# First-order shifts of bond length and harmonic frequency from an energy increment

## Premises and conventions

In the Born–Oppenheimer approximation, a diatomic molecule in one electronic state has a potential curve that depends on the bond length $r$. An **energy increment** $V(r)$ is the difference between the curves given by two levels of calculation, the higher level minus the lower, at the same $r$. We derive how the equilibrium bond length and the harmonic frequency change when $V$ is added to a reference curve $U$.

The premises are these.

1. $U$ and $V$ have continuous derivatives of all orders in an interval around a point $r_e$.
2. $U$ has a minimum at $r_e$ with positive curvature: $U'(r_e)=0$ and $k=U''(r_e)>0$.
3. The reduced mass $\mu=m_1m_2/(m_1+m_2)$ of the two atoms is the same for every curve.
4. The increment is switched on through $W(r,\lambda)=U(r)+\lambda V(r)$, and the minimum of $U$ continues into a minimum of $W$ for $0\le\lambda\le1$. A term of order $n$ is a term proportional to $\lambda^n$ in the expansion about $\lambda=0$. We set $\lambda=1$ after expanding.

With $x=r-r_e$, the force constants are the plain derivatives $f_3=U'''(r_e)$ and $f_4=U''''(r_e)$, so that

$$U=U(r_e)+\tfrac12kx^2+\tfrac16f_3x^3+\tfrac1{24}f_4x^4+\dots \tag{1}$$

The symbols $V'$, $V''$ and $V'''$ written without an argument denote derivatives with respect to $r$ at $r_e$, the minimum of the **reference** curve. The same holds for any other increment.

The harmonic frequency of a curve is expressed as a wavenumber. If $K$ is the curvature of that curve at its own minimum and $c$ is the speed of light,

$$\omega=\frac{1}{2\pi c}\sqrt{\frac{K}{\mu}}. \tag{2}$$

For the reference curve $K=k$, and we write $\omega=\omega_e$. The symbols $\delta r$, $\delta k$ and $\delta\omega$ denote first-order shifts, new value minus reference value.

## Step 1. The bond length

> **Predict.** Three numbers describe the increment near $r_e$: its value $V(r_e)$, its slope $V'$ and its curvature $V''$. Which of them moves the minimum at first order, and in which direction?

The minimum $r(\lambda)$ of $W$ satisfies

$$U'\big(r(\lambda)\big)+\lambda V'\big(r(\lambda)\big)=0. \tag{3}$$

At $\lambda=0$ this equation is solved by $r=r_e$, and the derivative of its left side with respect to $r$ is $k\neq0$. The implicit function theorem then gives a unique smooth solution $r(\lambda)$ near $r_e$ for small $\lambda$. The curvature of $W$ at that point is continuous in $\lambda$ and starts from $k>0$, so the point remains a minimum for small $\lambda$.

Because (3) holds for a whole interval of $\lambda$, we may differentiate it. The chain rule gives

$$\big[U''(r)+\lambda V''(r)\big]\frac{dr}{d\lambda}+V'(r)=0.$$

At $\lambda=0$ the bracket equals $k$, and the first-order shift is

$$\boxed{\;\delta r=-\frac{V'}{k}\;} \tag{4}$$

The slope decides. The increment exerts a force $-V'$ along the bond, and the bond yields until the restoring force $-k\,\delta r$ balances it. An increment that falls as the bond is stretched has $V'<0$ and lengthens the bond. The value $V(r_e)$ does not appear in (3), so adding a constant to $V$ leaves the minimum where it is at every order.

## Step 2. The harmonic frequency

> **Predict.** The increment adds $V''$ to the curvature at $r_e$. Is $V''$ the whole first-order change of the curvature that enters (2)? Consider where that curvature has to be evaluated.

It has to be evaluated at the new minimum:

$$K(\lambda)=U''\big(r(\lambda)\big)+\lambda V''\big(r(\lambda)\big).$$

The parameter $\lambda$ enters both as a factor and through $r(\lambda)$. Differentiation gives

$$\frac{dK}{d\lambda}=V''(r)+\big[U'''(r)+\lambda V'''(r)\big]\frac{dr}{d\lambda}.$$

At $\lambda=0$ the bracket equals $f_3$ and $dr/d\lambda$ equals $\delta r$. With (4),

$$\delta k=V''+f_3\,\delta r=V''-\frac{f_3V'}{k}. \tag{5}$$

Both terms are linear in $V$, so both are of first order. We call $V''$ the **direct term**. We call $f_3\,\delta r$ the **relaxation term**: the minimum has moved to a place where the reference curve has a different curvature.

By premise 3 the mass is fixed, so (2) gives $\ln\omega=\tfrac12\ln K+\text{constant}$. Its derivative at $\lambda=0$ is $\delta\omega/\omega_e=\delta k/(2k)$, and therefore

$$\boxed{\;\frac{\delta\omega}{\omega_e}=\frac{1}{2k}\left(V''-\frac{f_3V'}{k}\right)\;} \tag{6}$$

The mass has cancelled. The relative frequency shift, like $\delta r$, is the same for all isotopic forms that share the curves $U$ and $V$.

> **Predict.** Let the increment be a straight line, $V=sx$. Does it change the frequency of a parabolic reference curve? Does it change that of a curve with $f_3\neq0$?

For the parabola, completing the square gives

$$\tfrac12kx^2+sx=\tfrac12k\left(x+\frac{s}{k}\right)^2-\frac{s^2}{2k}.$$

The minimum moves by $-s/k$ and the curvature stays $k$, in agreement with (4) and (6). For $f_3\neq0$, equation (6) gives $\delta\omega/\omega_e=-f_3s/(2k^2)$. An increment with no curvature of its own then changes the frequency through the relaxation term.

## Step 3. The Morse reference curve

Take a Morse curve with well depth $D>0$ and range parameter $a>0$:

$$U=D\left(1-e^{-ax}\right)^2=D\left(1-2e^{-ax}+e^{-2ax}\right).$$

> **Predict.** This curve rises steeply on compression and levels off on stretching. What is the sign of $f_3$? Does the relaxation term raise or lower the frequency when the bond lengthens?

Differentiating the two exponentials $n\ge1$ times and setting $x=0$ gives

$$U^{(n)}(r_e)=D\,(-a)^n\,(2^n-2).$$

For $n=2$, $3$ and $4$ this yields

$$k=2Da^2,\qquad f_3=-6Da^3=-3ak,\qquad f_4=14Da^4=7a^2k. \tag{7}$$

The cubic constant is negative, so the relaxation term lowers the frequency when the bond lengthens. Inserting $f_3/k=-3a$ into (6) gives

$$\boxed{\;\frac{\delta\omega}{\omega_e}=\frac{V''+3aV'}{2k}\;}\qquad\text{(Morse curve)}. \tag{8}$$

> **Predict.** Must a longer bond go together with a lower frequency once both terms are counted? Try $V=-Ae^{bx}$ with nonzero constants $A$ and $b$.

Here $V'=-Ab$ and $V''=-Ab^2$. Equations (4) and (8) become

$$\delta r=\frac{Ab}{k},\qquad \frac{\delta\omega}{\omega_e}=-\frac{Ab\,(b+3a)}{2k}=-\frac{b+3a}{2}\,\delta r. \tag{9}$$

For $b>-3a$ the two shifts have opposite signs. For $b<-3a$ they have the same sign. At $b=-3a$ the direct and relaxation terms cancel, and the bond length changes with no first-order change of frequency. The sign of $\delta r$ therefore does not fix the sign of $\delta\omega$.

## Step 4. The second-order terms

The error of a first-order formula begins with the second-order term, and Step 5 needs that term to find the error of additivity.

> **Predict.** The first-order frequency shift contains $f_3$, $V'$ and $V''$. Which further derivatives will appear at second order?

Write the displacement of the minimum as $x=\lambda\,\delta r+\lambda^2r_2+O(\lambda^3)$. Since $x$ is of order $\lambda$, the expansion of (3) with the help of (1) reads

$$kx+\tfrac12f_3x^2+\lambda\,(V'+V''x)+O(\lambda^3)=0.$$

Each power of $\lambda$ must vanish separately. The first power gives $k\,\delta r+V'=0$, which reproduces (4). The second gives

$$kr_2+\tfrac12f_3\,\delta r^2+V''\delta r=0,$$

and substituting (4) yields

$$r_2=\frac{V'V''}{k^2}-\frac{f_3V'^2}{2k^3}. \tag{10}$$

For $V'\neq0$ the ratio of the two orders is $r_2/\delta r=-V''/k-f_3\,\delta r/(2k)$. The second-order displacement is thus small compared with the first when $|V''|\ll k$ and $|f_3\,\delta r|\ll k$.

The curvature at the new minimum expands in the same way:

$$K=k+f_3x+\tfrac12f_4x^2+\lambda\,(V''+V'''x)+O(\lambda^3).$$

Inserting $x$ and collecting powers gives $K=k+\lambda\,\delta k+\lambda^2k_2+O(\lambda^3)$, with

$$k_2=f_3r_2+\tfrac12f_4\,\delta r^2+V'''\delta r. \tag{11}$$

Finally, use $\sqrt{1+z}=1+z/2-z^2/8+O(z^3)$ with $z=(K-k)/k$:

$$\frac{\omega}{\omega_e}=1+\lambda\frac{\delta k}{2k}+\lambda^2w_2+O(\lambda^3),\qquad w_2=\frac{k_2}{2k}-\frac{\delta k^2}{8k^2}. \tag{12}$$

The new derivatives are $f_4$ and $V'''$. Every term of $r_2$ and of $w_2$ is a product of two derivatives of the increment.

## Step 5. Additivity

> **Predict.** Two increments $P(r)$ and $Q(r)$ are added to the same reference curve. Is the shift caused by $P+Q$ the sum of the shifts caused by $P$ and by $Q$? At which order does a difference first appear?

Denote the first-order shifts (4) and (6) by

$$L_r[V]=-\frac{V'}{k},\qquad L_\omega[V]=\frac{\omega_e}{2k}\left(V''-\frac{f_3V'}{k}\right).$$

The coefficients $k$, $f_3$ and $\omega_e$ belong to the reference curve, and differentiation is linear. For either shift $L$ and any constants $\alpha$ and $\beta$ it follows that

$$L[\alpha P+\beta Q]=\alpha L[P]+\beta L[Q]. \tag{13}$$

**Bond-length and frequency increments are additive to first order.** By induction the statement extends to any finite number of increments.

At second order, put $V=P+Q$ into (10). The products $P'P''$ and $P'^2$ rebuild $r_2$ for $P$, and the corresponding products rebuild $r_2$ for $Q$. The mixed products are left over:

$$r_{PQ}=\frac{P'Q''+P''Q'}{k^2}-\frac{f_3P'Q'}{k^3}. \tag{14}$$

The same substitution in (11) and (12), with subscripts marking the first-order shifts of each increment, leaves

$$w_{PQ}=\frac{f_3r_{PQ}+f_4\,\delta r_P\,\delta r_Q+P'''\delta r_Q+Q'''\delta r_P}{2k}-\frac{\delta k_P\,\delta k_Q}{4k^2}. \tag{15}$$

Let $\omega[\,\cdot\,]$ be the frequency of the curve in brackets, taken at that curve's own minimum. An additivity scheme estimates $\omega[U+P+Q]$ by $\omega[U+P]+\omega[U+Q]-\omega[U]$. Expand all four frequencies with (12). The zeroth-order terms, the first-order terms and the unmixed second-order terms cancel in the difference, so through second order

$$\omega[U+P+Q]-\omega[U+P]-\omega[U+Q]+\omega[U]=\omega_e\,w_{PQ}. \tag{16}$$

The corresponding difference of bond lengths is $r_{PQ}$.

The left side of (16) is also the shift that $Q$ causes on the curve $U+P$ minus the shift that it causes on $U$. A frequency increment evaluated on one reference curve can therefore be transferred to another, with a leading error that is bilinear in the increment and in the difference between the two curves.

## Step 6. Convergence with the basis set

Let $X$ be the cardinal number that labels the members of a hierarchy of basis sets. Let $V_X(r)$ be the correlation energy, or a part of it, in basis $X$. We take the $X^{-3}$ law as a further premise, at each bond length:

$$V_X(r)=V_\infty(r)+\frac{B(r)}{X^3}+R_X(r). \tag{17}$$

Here $V_\infty$ is the basis-set limit, $B$ is independent of $X$, and the remainder satisfies $X^3R_X\to0$ as $X\to\infty$. All three functions are smooth, and the reference curve $U$ is held fixed.

> **Predict.** Does (17), as it stands, guarantee that the error of the frequency shift falls as $X^{-3}$? Recall that (6) contains derivatives of the increment.

It does not. Take the remainder $R_X=\varepsilon X^{-4}\cos(Xx/\ell)$, with a constant energy $\varepsilon$ and a constant length $\ell$. It satisfies $X^3R_X\to0$ at every $r$. At $r_e$, however, $R_X'=0$ and $R_X''=-\varepsilon/(\ell^2X^2)$. By (6) it contributes $-\varepsilon/(2k\ell^2X^2)$ to $\delta\omega/\omega_e$, which decays more slowly than $X^{-3}$.

We therefore add the premise that the derivatives of the remainder also decay faster than $X^{-3}$: at $r_e$, both $X^3R_X'\to0$ and $X^3R_X''\to0$. Each $L[R_X]$ is a fixed linear combination of these two derivatives, so $X^3L[R_X]\to0$. Applying (13) to (17) now gives

$$\delta r_X=\delta r_\infty+\frac{L_r[B]}{X^3}+o(X^{-3}),\qquad \delta\omega_X=\delta\omega_\infty+\frac{L_\omega[B]}{X^3}+o(X^{-3}). \tag{18}$$

**Under these premises the first-order shifts inherit the $X^{-3}$ law.** Their coefficients are set by the slope and curvature of $B$. A basis-set error that is independent of $r$ shifts neither the bond length nor the frequency. If the reference curve also changes with $X$, that change is a further increment, and by (13) it adds a term with its own dependence on $X$.

When $R_X=0$, the law extends beyond first order in $V_\infty$. Choose $U+V_\infty$ as the reference curve, assuming that it satisfies premises 1 and 2. Then $B$ is the increment and $X^{-3}$ takes the place of $\lambda$. By Steps 1 to 4, the bond length and frequency of $U+V_X$ approach their limits with a term in $X^{-3}$ followed by a term in $X^{-6}$.

> **Predict.** You can extrapolate the energy at each $r$ and then compute the shifts, or compute the shifts in each basis and then extrapolate them. Do the two routes agree?

Suppose a quantity obeys $y_X=y_\infty+CX^{-3}$ for two cardinal numbers $X$ and $Y$. Multiplying by the cubes gives $X^3y_X=X^3y_\infty+C$ and $Y^3y_Y=Y^3y_\infty+C$. Subtraction removes $C$:

$$y_\infty=\frac{Y^3y_Y-X^3y_X}{Y^3-X^3}. \tag{19}$$

This is a linear combination whose weights do not depend on $r$. By (13), applying $L$ to the extrapolated curve gives the same result as extrapolating $L[V_X]$ and $L[V_Y]$. The two routes agree at first order.

## Numerical illustration: the quadruple-excitation increment to $\omega_e$ of CO

Define the quadruple-excitation increment as $V=E_{\mathrm{CCSDTQ}}-E_{\mathrm{CCSDT}}$. It is the coupled-cluster energy with excitations up to quadruples minus that with excitations up to triples, both in the same basis. We represent the reference curve and the increment by model functions with assumed parameters, so all results below belong to this model of CO.

**Reference curve.** The given masses are 12 amu for carbon and 15.995 amu for oxygen, so $\mu$ = 6.856 amu. For $U$ take a Morse curve with the assumed values $D$ = 11 eV and $a$ = 2.3 Å⁻¹. The value of $r_e$ is not needed, because all functions are written in terms of $x$. Equations (7) and (2) give $k$ = 116.4 eV/Å² and $\omega_e$ = 2148.5 cm⁻¹.

**Increment.** Assume the form (17) with $R_X=0$:

$$V_X=-Ae^{bx}+\frac{B_0\,e^{gx}}{X^3}.$$

The assumed parameters are $A$ = 0.025 eV, $b$ = 2.5 Å⁻¹, $B_0$ = 0.1 eV and $g$ = 1 Å⁻¹. At the basis-set limit, $V'$ = −0.0625 eV/Å and $V''$ = −0.156 eV/Å².

> **Predict.** Use (9) to find the signs of $\delta r$ and $\delta\omega$ at the basis-set limit. Which is larger in magnitude, the direct term or the relaxation term?

Since $A$ and $b$ are positive, the bond lengthens and the frequency falls. Equation (4) gives $\delta r$ = 0.0537 pm. The two parts of (8) are:

- the direct term, $\omega_eV''/(2k)$ = -1.442 cm⁻¹;
- the relaxation term, $3a\,\omega_eV'/(2k)$ = -3.981 cm⁻¹.

The relaxation term is the larger, by the factor $3a/b$ = 2.76. Together they give the first-order increment

**$\delta\omega$ = -5.423 cm⁻¹.**

For comparison, solve (3) numerically at $\lambda=1$ and insert the curvature at that minimum into (2). This numerical minimisation gives a shift of -5.439 cm⁻¹. It differs from the first-order value by -0.0158 cm⁻¹, and the second-order term of (12) is $\omega_ew_2$ = -0.0158 cm⁻¹.

Step 3 showed that the direct and relaxation terms can reinforce or cancel each other, and the plot follows both as $b$ varies in $V=-Ae^{bx}$, with $A$ = 0.025 eV and the Morse curve held fixed. For $b>0$ both terms lower the frequency, whereas for $b<0$ the bond shortens and the relaxation term opposes the direct term, cancelling it at $b=-3a$ = −6.9 Å⁻¹. Their sum stays close to the result of numerical minimisation, and below that value of $b$ it is negative although the bond is shorter.

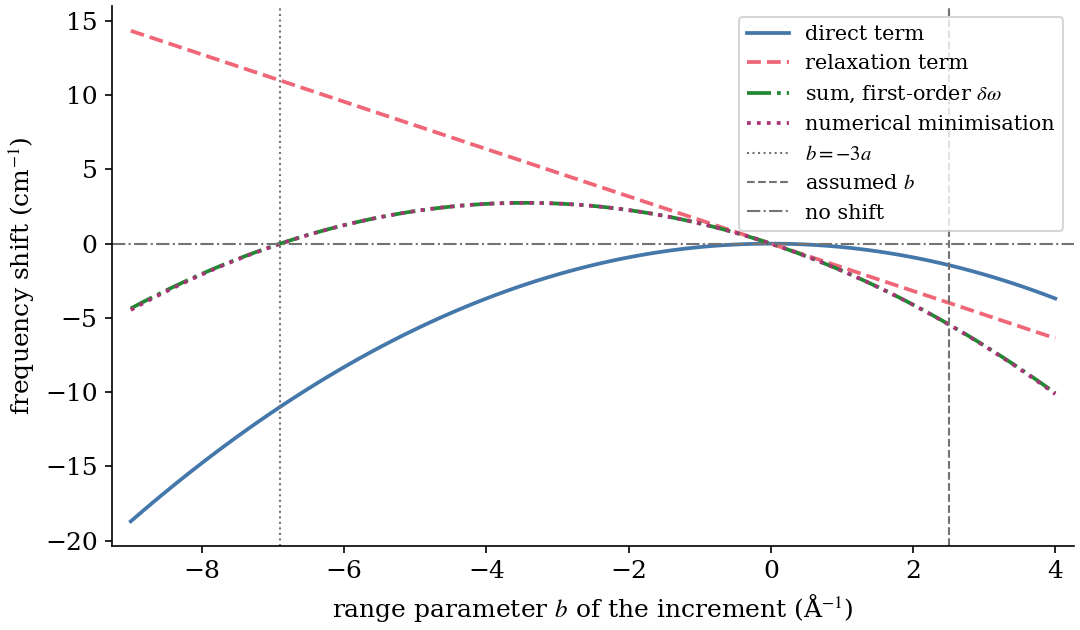

**Basis-set dependence.** The coefficients in (18) are $L_r[B]$ = −0.0859 pm and $L_\omega[B]$ = 7.29 cm⁻¹. They give the first-order columns of the table.

| $X$ | $V_X(r_e)$ (meV) | $\delta r$, first order (pm) | $\delta\omega$, first order (cm⁻¹) | Frequency shift, numerical minimisation (cm⁻¹) |
|---|---|---|---|---|
| 2 | -12.5 | 0.0430 | -4.511 | -4.523 |
| 3 | -21.3 | 0.0505 | -5.153 | -5.167 |
| 4 | -23.4 | 0.0524 | -5.309 | -5.324 |
| $\infty$ | -25.0 | 0.0537 | -5.423 | -5.439 |

The energy and the first-order frequency shift follow the same power of $X$ with different relative errors. At $X=2$ the model recovers 50% of the limiting energy increment and 83% of the limiting frequency increment.

Applying (19) with $X=3$ and $Y=4$ to the first-order frequency shifts returns their limit, -5.423 cm⁻¹. Applied to the unrounded results of numerical minimisation, it misses their limit by 1.3 × 10⁻⁵ cm⁻¹. By Step 6 this residue comes from the terms in $X^{-6}$ and beyond.

**Additivity.** Let $Q$ be the quadruple-excitation increment at the basis-set limit. Add a second increment $P=sx$ with an assumed slope $s$ = 0.3 eV/Å.

> **Predict.** Will $P$ raise or lower the frequency? Which equation gives the leading error made by adding the two separately computed shifts?

Because $s>0$, the increment $P$ shortens the bond by (4) and raises the frequency by (8). Numerical minimisation gives a shift of 18.986 cm⁻¹ for $P$ by itself. Adding the shift for $Q$ gives 13.547 cm⁻¹, whereas minimising $U+P+Q$ gives 13.645 cm⁻¹. The additivity error of the model is the difference, 0.098 cm⁻¹, and its leading term from (15) and (16) is $\omega_ew_{PQ}$ = 0.099 cm⁻¹.